# Schering bridge: balance, lead correction and gap correction

## What I measure and how I label it

The sample is a model memory oxide film of thickness $d$ on a flat metal electrode. A second flat electrode of area $A$ faces it and leaves a uniform gap $g$, whose relative permittivity I take as 1. Film and gap together are the cell. Leads with resistance $R$ and inductance $L$ join the cell in series to the bridge.

The bridge has a source between nodes S and O:

- from S to P: leads and cell;
- from P to O: resistor $R_3$;
- from S to Q: lossless standard capacitor $C_N$;
- from Q to O: resistor $R_4$ in parallel with capacitor $C_4$.

The detector sits between P and Q. Balance means that P and Q have the same potential.

I work at one angular frequency $\omega$, with time factor $e^{i\omega t}$ and film permittivity $\varepsilon^*=\varepsilon'(1-i\tan\delta)$. I describe each two-terminal object by a series capacitance and a series resistance, and its loss tangent is $\omega$ times their product. Subscript $b$ marks what the bridge sees, subscript $c$ the cell. For the film I define the series permittivity

$$\varepsilon_s=\varepsilon'(1+\tan^2\delta),$$

which equals $\varepsilon'$ when the film has no loss. The apparent permittivity $\varepsilon_a$ of the cell is defined with the full electrode spacing, $C_c=\varepsilon_0\varepsilon_aA/(d+g)$.

The result to derive has three parts.

**Balance:**
$$C_b=\frac{C_NR_4}{R_3},\qquad \tan\delta_b=\omega R_4C_4,\qquad C_p=\frac{C_b}{1+\tan^2\delta_b},$$
where $C_p$ is the capacitance of the equivalent parallel circuit.

**Leads:**
$$C_b=\frac{C_c}{1-\omega^2LC_c},\qquad \tan\delta_b=\frac{\tan\delta_c+\omega RC_c}{1-\omega^2LC_c}.$$

**Gap:**
$$\varepsilon_a=\frac{\varepsilon_s(d+g)}{d+\varepsilon_sg},\qquad \tan\delta_c=\tan\delta\,\frac{d}{d+\varepsilon_sg}.$$

For $L=0$ the leads add $\omega RC_c$ to the loss tangent. With inductance, the resistance adds $\omega RC_b$, and the cell's own loss tangent is multiplied by $C_b/C_c$.

## Route 1: complex impedances

**Balance.** Let $Z_b$ be the impedance from S to P, $Z_N=1/(i\omega C_N)$, and $1/Z_4=1/R_4+i\omega C_4$. With no detector current, each side is a voltage divider, so equal potentials at P and Q require

$$\frac{R_3}{Z_b+R_3}=\frac{Z_4}{Z_N+Z_4}.$$

I cross-multiply. The term $R_3Z_4$ cancels, which leaves $Z_bZ_4=R_3Z_N$, and therefore

$$Z_b=\frac{R_3}{i\omega C_N}\left(\frac1{R_4}+i\omega C_4\right)=\frac{R_3C_4}{C_N}+\frac{1}{i\omega}\,\frac{R_3}{C_NR_4}.$$

Comparison with $Z_b=R_b+1/(i\omega C_b)$ gives

$$R_b=\frac{R_3C_4}{C_N},\qquad C_b=\frac{C_NR_4}{R_3}.$$

In the product $\omega R_bC_b$ both $R_3$ and $C_N$ cancel, so $\tan\delta_b=\omega R_4C_4$.

For the parallel circuit I invert the impedance:

$$\frac1{Z_b}=\frac{i\omega C_b}{1+i\tan\delta_b}=\frac{i\omega C_b+\omega C_b\tan\delta_b}{1+\tan^2\delta_b}.$$

The imaginary part is $\omega C_p$, which gives $C_p=C_b/(1+\tan^2\delta_b)$.

**Leads.** Impedances in series add:

$$Z_b=R+i\omega L+R_c+\frac1{i\omega C_c}
=(R+R_c)+\frac1{i\omega}\left(\frac1{C_c}-\omega^2L\right).$$

Hence $1/C_b=1/C_c-\omega^2L$ and $R_b=R+R_c$. The first relation is the stated capacitance. Multiplying the second by $\omega C_b$ gives

$$\tan\delta_b=\omega(R+R_c)C_b=\frac{\omega RC_c+\tan\delta_c}{1-\omega^2LC_c}.$$

**Gap.** The film is a capacitor with complex permittivity, in series with the gap:

$$Z_c=\frac1{i\omega\varepsilon_0A}\left(\frac d{\varepsilon^*}+g\right),\qquad
\frac1{\varepsilon^*}=\frac{1+i\tan\delta}{\varepsilon'(1+\tan^2\delta)}=\frac{1+i\tan\delta}{\varepsilon_s}.$$

Separating the two parts of $Z_c$, I find

$$\frac1{C_c}=\frac1{\varepsilon_0A}\left(\frac d{\varepsilon_s}+g\right),\qquad
R_c=\frac{d\tan\delta}{\omega\varepsilon_0\varepsilon_sA}.$$

The definition of $\varepsilon_a$ turns the first into $\varepsilon_a=(d+g)/(d/\varepsilon_s+g)$, which is the stated form after multiplication by $\varepsilon_s$ above and below. The product $\omega R_cC_c$ gives $\tan\delta_c=\tan\delta\,d/(d+\varepsilon_sg)$.

## Route 2: real time and the charge–voltage loop

Here I use no complex numbers. I follow the voltages in time, and then the loop that charge and voltage trace in one cycle.

**Balance.** Let $v(t)$ be the common potential of P and Q relative to O, and $u(t)$ the voltage from S to either of them. The sample current flows on through $R_3$, so $i=v/R_3$. The current through $C_N$ flows on through $R_4$ and $C_4$:

$$C_N\dot u=\frac v{R_4}+C_4\dot v.$$

I replace $v$ by $R_3i$ and divide by $C_N$:

$$\dot u=\frac{R_3}{C_NR_4}\,i+\frac{R_3C_4}{C_N}\,\frac{di}{dt}.$$

A capacitance $C_b$ in series with a resistance $R_b$ obeys $\dot u=i/C_b+R_b\,di/dt$. For a sinusoidal current, $i$ and $di/dt$ are linearly independent functions of time, so their coefficients must agree separately. This gives $C_b=C_NR_4/R_3$, $R_b=R_3C_4/C_N$ and $\omega R_bC_b=\omega R_4C_4$.

For the parallel circuit, $i=Gu+C_p\dot u$ with a conductance $G$. I multiply by $\dot u$ and average over a cycle. The average of $u\dot u$ vanishes because $u$ is periodic, so $C_p=\langle i\dot u\rangle/\langle\dot u^2\rangle$. The series law supplies both averages. Since $\langle i\,di/dt\rangle=0$ and $\langle(di/dt)^2\rangle=\omega^2\langle i^2\rangle$,

$$C_p=\frac{1/C_b}{1/C_b^2+\omega^2R_b^2}=\frac{C_b}{1+\tan^2\delta_b}.$$

**The loop.** Let $q=Q\sin\omega t$ be the zero-mean charge that has passed, with $i=\dot q$. An element with series values $C_k$ and $R_k$ has $u=q/C_k+R_k\dot q$. In the plane of $q$ and $u$ this is an ellipse with two properties:

- its mean slope, $\langle uq\rangle/\langle q^2\rangle$, is $1/C_k$;
- its area, the work dissipated per cycle, is $W_k=\oint u\,dq=\pi\omega R_kQ^2$.

The loss tangent follows from both as $\omega R_kC_k=C_kW_k/(\pi Q^2)$. Elements in series carry the same $q$ and their voltages add. Therefore their slopes add and their areas add. Both corrections follow from this rule.

**Leads.** The inductance contributes $L\ddot q=-\omega^2Lq$: slope $-\omega^2L$, area zero. The resistance contributes $R\dot q$: slope zero, area $\pi\omega RQ^2$. The sums are

$$\frac1{C_b}=\frac1{C_c}-\omega^2L,\qquad W_b=W_c+\pi\omega RQ^2.$$

Multiplying the second by $C_b/(\pi Q^2)$ gives

$$\tan\delta_b=\frac{C_b}{C_c}\tan\delta_c+\omega RC_b.$$

With $C_b=C_c/(1-\omega^2LC_c)$ this is the stated loss tangent.

**Gap.** By Gauss's law at the metal surface the field in the gap is $q/(\varepsilon_0A)$. It is in phase with the charge, so the gap contributes slope $g/(\varepsilon_0A)$ and area zero. The film carries the same total current, conduction plus displacement. Its parallel capacitance is $\varepsilon_0\varepsilon'A/d$, so by the parallel–series relation its series capacitance is $\varepsilon_0\varepsilon_sA/d$ and its slope is $d/(\varepsilon_0\varepsilon_sA)$. Adding slopes,

$$\frac1{C_c}=\frac{d/\varepsilon_s+g}{\varepsilon_0A},$$

which gives $\varepsilon_a$ as stated. The area is that of the film alone, while the slope has grown. At fixed area the loss tangent is inversely proportional to the slope, so

$$\frac{\tan\delta_c}{\tan\delta}=\frac{d/\varepsilon_s}{d/\varepsilon_s+g}=\frac d{d+\varepsilon_sg}.$$

## What each route assumes

**Both routes** take a linear sample in steady state at one frequency, pure elements in the bridge arms, and no stray admittance between nodes. They treat the leads as a lumped series $R$ and $L$, with $\omega^2LC_c<1$ so that $C_b$ is positive. They take a uniform field normal to the electrodes, without an edge contribution, and a lossless gap of constant width.

**Route 1** also assumes that every voltage and current is represented by a complex amplitude. The film enters through $\varepsilon^*$ at the single frequency $\omega$, so its values at other frequencies are not needed.

**Route 2** assumes Kirchhoff's laws at each instant. Its balance equation for $\dot u$ uses no sinusoid. If $C_b$ and $R_b$ are constants of the sample, the same bridge setting satisfies the equations for any differentiable waveform. The sinusoid enters when I match coefficients for a general linear sample, when I average, and when I set $\ddot q=-\omega^2q$.

## Working back from one reading

I choose a frequency of 100 kHz, an area of 1 mm² and a film thickness of 100 nm. The bridge balances at $C_N$ = 1 nF, $R_3$ = 700 Ω, $R_4$ = 1000 Ω and $C_4$ = 32 pF. For the leads I assume $L$ = 2000 nH and $R$ = 2 Ω, and for the gap I assume $g$ = 2 nm.

To go from reading to film I invert the formulas in order:

$$C_c=\frac{C_b}{1+\omega^2LC_b},\qquad \tan\delta_c=\frac{\tan\delta_b-\omega RC_b}{1+\omega^2LC_b},$$

$$\varepsilon_s=\frac{\varepsilon_ad}{d+g-\varepsilon_ag},\qquad \tan\delta=\tan\delta_c\,\frac{d+\varepsilon_sg}{d}.$$

The third needs $\varepsilon_a<(d+g)/g$, which holds here.

| Stage | Capacitance or permittivity | Loss tangent |
|---|---|---|
| Bridge | $C_b$ = 1.4286 nF | 0.02011 |
| Cell, leads removed | $C_c$ = 1.4270 nF | 0.01829 |
| Cell as one dielectric | $\varepsilon_a$ = 16.44 | 0.01829 |
| Film, gap removed | $\varepsilon_s$ = 23.78 | 0.02699 |

The parallel capacitance at the bridge is $C_p$ = 1.4280 nF. The film's real permittivity is $\varepsilon'=\varepsilon_s/(1+\tan^2\delta)$ = 23.76. In this model the gap changes the permittivity by a larger factor than the lead inductance changes the capacitance: $\varepsilon_s/\varepsilon_a$ = 1.447 against $C_b/C_c$ = 1.0011.

The plot below shows both permittivities against the assumed gap $g$, with the bridge reading, the lead values $L$ = 2000 nH and $R$ = 2 Ω, the area of 1 mm² and the film thickness of 100 nm held fixed. Without a gap the two coincide; as $g$ grows, $\varepsilon_a$ hardly changes, while the $\varepsilon_s$ inferred from the same reading rises ever more steeply.

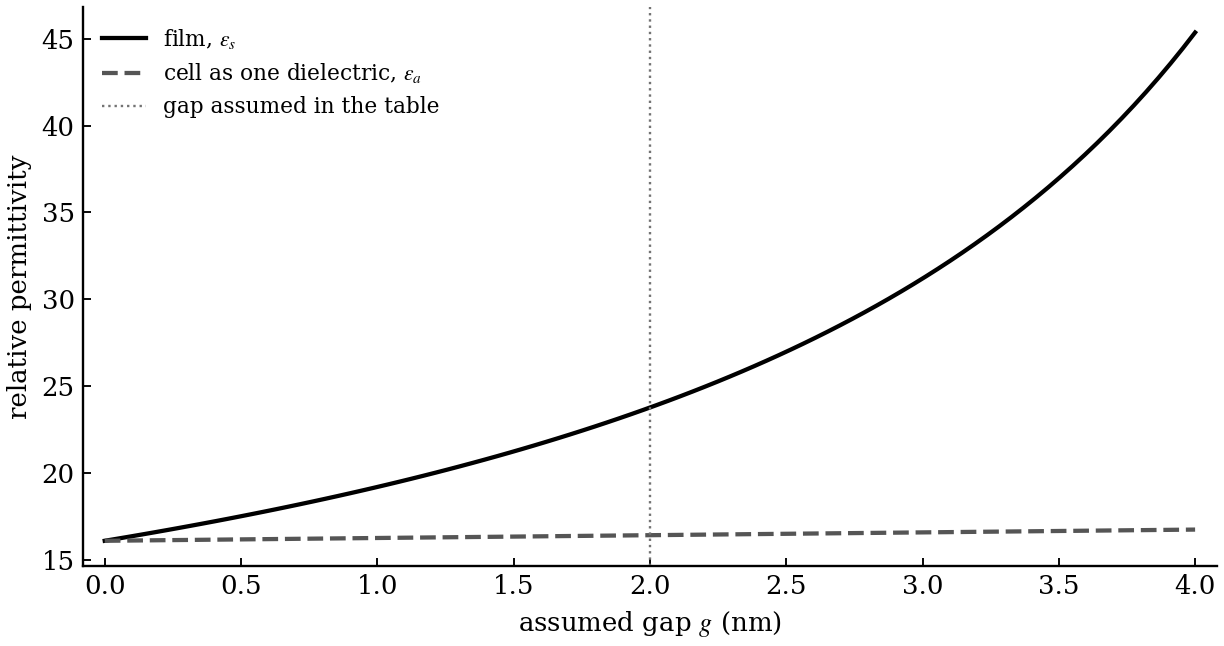

